NECKS IN A BED OF TIN-BISMUTH PARTICLES: COMMENTS ON THE MEAN-FIELD CONDUCTIVITY

The line under comment reads

σ_b = f Z σ_m a / (π R).

Here σ_b is the conductivity of the bed, σ_m that of the particle metal, R the radius of the equal spheres, f the fraction of the bed volume that they fill, Z the mean number of necks per sphere and a the neck radius. The necks are flat, film-free metal discs with a ≪ R, centres of joined spheres lie 2R apart, the medium between the spheres is insulating, and neck directions are isotropic. If the necks differ, a stands for their mean ⟨a⟩, and neck radius is taken to be independent of neck direction.

The problem

A bed of tin-bismuth spheres is held at a fixed temperature and its necks grow. The readings below are made for the exercise and rounded as data are.

Hold time t (s) : σ_b (kS/m)
600 : 120
1200 : 136
2400 : 159
4800 : 180

Each σ_b has an independent relative standard error ε = 2 %. The other readings, also made for the exercise, are:

σ_m = 2600 kS/m, from a solid bar of the same alloy, standard error 1 %
R = 10 µm, standard error 2 %
f = 0.60, standard error 2 %
Z = 6.0, standard error 5 %

During the hold R, f, Z and σ_m stay constant, and all necks grow by a common factor that follows a power law, a ∝ t^p. Wanted are the exponent p and the mean neck radius, with their errors.

Comment 1, beside "a neck has conductance 2σ_m a"

Near a neck with a ≪ R, each sphere is replaced by a half-space. Let the disc be at potential V₀ relative to the distant metal, and try the current density

j(r) = 2σ_m V₀ / (π √(a² − r²)), for r < a.

A surface element dA that feeds current into an otherwise insulated half-space adds j dA/(2πσ_m s) to the potential at distance s. Take any point P of the disc and sum along the chords through P. With w measured from the middle of a chord of half-length c, a² − r² = c² − w², and the integral of dw/√(c² − w²) from −c to c is π for each chord. The area element s ds dφ cancels the 1/s, and the chord directions span an angle π, so the potential at P is

(2σ_m V₀/π) · π² / (2πσ_m) = V₀.

The disc is therefore an equipotential, as required. Its total current is I = ∫ j 2πr dr = 4σ_m a V₀. By mirror symmetry the second sphere adds an equal drop, so the conductance between the two interiors is

g = I/(2V₀) = 2σ_m a.

At a distance d ≫ a from the neck the half-space potential is I/(2πσ_m d), which is the fraction 2a/(πd) of V₀. It vanishes as a/d → 0. To leading order in a/R each sphere thus has one interior potential, and the bed is a network of spheres joined by conductances g.

Comment 2, beside "assume an affine potential"

Affine means that the sphere centred at x_i has potential V_i = −E·x_i. A neck with unit direction n then carries a voltage of magnitude 2R|E·n| and dissipates g(2R)²(E·n)². Isotropic directions give a mean (E·n)² of E²/3.

The number of spheres per volume is 3f/(4πR³). Each neck belongs to two spheres, so the number of necks per volume is Z/2 times this. Equating the dissipation per volume to σ_b E² gives

σ_b = [3f/(4πR³)] (Z/2) (2σ_m a) (4R²/3) = f Z σ_m a/(πR).

The derivation counts necks and needs no equal coordination from sphere to sphere. It does fix how Z is averaged: spheres without any neck are part of f, so they enter the mean Z with the value zero.

A simple cubic array tests the factors. It has f = π/6 and Z = 6, so the line gives σ_m a/R. Directly, one neck of conductance g spans a cube of edge 2R, and σ_b = g · 2R/(2R)² = σ_m a/R as well.

Comment 3, beside "an upper estimate"

Take a large periodic cell of the bed under a mean field E. The actual potentials V*_i make the currents into each sphere sum to zero. Any other admissible set is V*_i + u_i with periodic u_i, and its dissipation is

Σ g (V*_i − V*_j)² + 2 Σ g (V*_i − V*_j)(u_i − u_j) + Σ g (u_i − u_j)²,

with sums over necks. Collecting the terms of the middle sum that contain a given u_i leaves u_i times the net current at sphere i, which is zero. The last sum is not negative. The affine set is admissible, so its dissipation is at least the actual one. Hence

σ_b = q f Z σ_m ⟨a⟩/(πR), with 0 < q ≤ 1

for a conducting network. The value q = 1 holds when the affine potentials already balance the currents at every sphere, as in the cubic array with equal necks.

A chain shows how unequal necks lower q. Let neck radii alternate between a(1 + δ) and a(1 − δ), and let the voltages across them be (1 + u) and (1 − u) times their mean. The dissipation is proportional to

(1 + δ)(1 + u)² + (1 − δ)(1 − u)² = 2 + 4δu + 2u².

Its minimum lies at u = −δ, and division by the affine value 2 gives q = 1 − δ². For an assumed δ = 0.3 this model chain has q = 0.91.

Comment 4, beside "solve for a"

Inversion turns the upper estimate of conductivity into a lower estimate of neck radius. Define the mean-field radius

A = πRσ_b/(f Z σ_m).

Comment 3 then gives ⟨a⟩ = A/q ≥ A. The data fix A. They do not fix q, because a change of q can be offset by a change of ⟨a⟩ at the same σ_b.

The exponent escapes this ambiguity. If all necks grow by a common factor λ, every g is multiplied by λ, the current balances keep the same potentials, and σ_b is multiplied by λ. So q stays constant during the hold, and σ_b, A and ⟨a⟩ share the exponent p.

Comment 5, beside "read the exponent from a logarithmic plot"

The hold times double from one reading to the next. Their geometric mean is t_g = √(t₁t₄) = 1697 s. With x_i = ln(t_i/t_g) and y_i = ln(σ_b,i/σ_m), the model is y = y_g + p x. The x_i are −3/2, −1/2, 1/2 and 3/2 times ln 2, so they sum to zero, and their squares sum to 5(ln 2)². Least squares with equal weights gives y_g as the mean of the y_i, and

p = Σx_i y_i/Σx_i² = [3(y₄ − y₁) + (y₃ − y₂)]/(10 ln 2) = 0.198.

Small relative errors of σ_b are errors of y. Being independent with standard error ε, they carry through the linear formula as

δp = ε/√(Σx_i²) = ε/(√5 ln 2) = 0.013.

Errors of σ_m, R, f and Z do not appear. The first shifts all y_i equally, and the other three do not enter y.

The largest residual of the fit is 0.98 %, less than ε. The exponent 1/5 lies within one standard error of the result, while 1/7 lies 4.3 standard errors below it.

The fitted power law follows the four readings of σ_b more closely than a power law with exponent 1/7. Both are drawn against hold time on logarithmic axes, with the same fitted y_g at t_g = 1697 s. The line for 1/7 is too flat: it passes above the first two readings and below the last two.

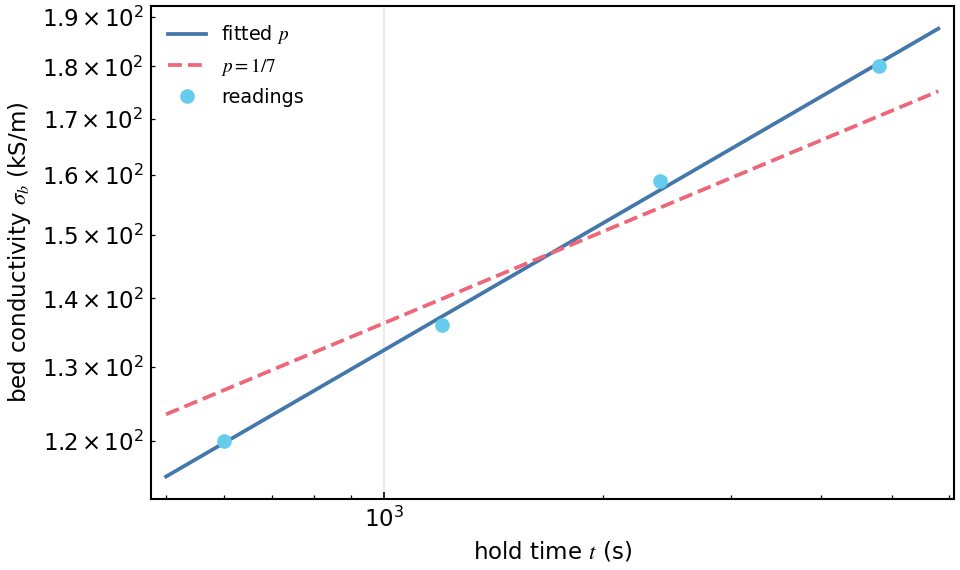

Comment 6, beside "insert the numbers"

At t_g the fitted bed conductivity is the geometric mean of the four readings, σ_g = 147 kS/m. The mean-field radius there is

A_g = πRσ_g/(f Z σ_m) = 0.493 µm.

At the last hold time the fit gives A₄ = A_g (t₄/t_g)^p = 0.606 µm, or A₄/R = 0.0606. This is below one tenth. Since ⟨a⟩ = A/q, the actual ratio ⟨a⟩/R is also below one tenth if q exceeds 0.61.

Comment 7, beside "the error of a follows"

The logarithm turns the formula for A_g into a sum:

ln A_g = ln π + ln R + ln σ_g − ln f − ln Z − ln σ_m.

To first order, each relative error enters with coefficient +1 or −1. The mean of four independent logarithms has variance ε²/4. With independent errors throughout,

(δA_g/A_g)² = ε²/4 + ε_R² + ε_f² + ε_Z² + ε_m²,

where the subscripts name the quantity. The result is δA_g/A_g = 5.9 %, so δA_g = 0.029 µm.

The neck count supplies 71 % of this variance. With error-free readings of σ_b the relative error would still be 5.8 %. With an error-free Z it would drop to 3.2 %. A better neck count therefore improves the radius more than better bed readings do.

At another time t the error of p also enters. Because Σx_i = 0, the errors of y_g and p are uncorrelated, and the reading term ε²/4 is replaced by

ε² (1/4 + x²/Σx_i²), with x = ln(t/t_g).

At t₄ the bracket is 1/4 + 9/20 = 7/10, which gives a relative error of 6.1 % for A₄.

Comment 8, beside "the neck radius is now known"

The inference has two parts of different standing:

p = 0.198 ± 0.013
⟨a⟩ at t_g = A_g/q, with A_g = 0.493 ± 0.029 µm and 0 < q ≤ 1

The ± signs give one standard error from the data. The factor q is no random error: it acts in one direction, and repeated readings do not reduce it. If the bed had the q of the model chain in Comment 3, the mean neck radius would be 0.542 µm. The exponent would be unchanged.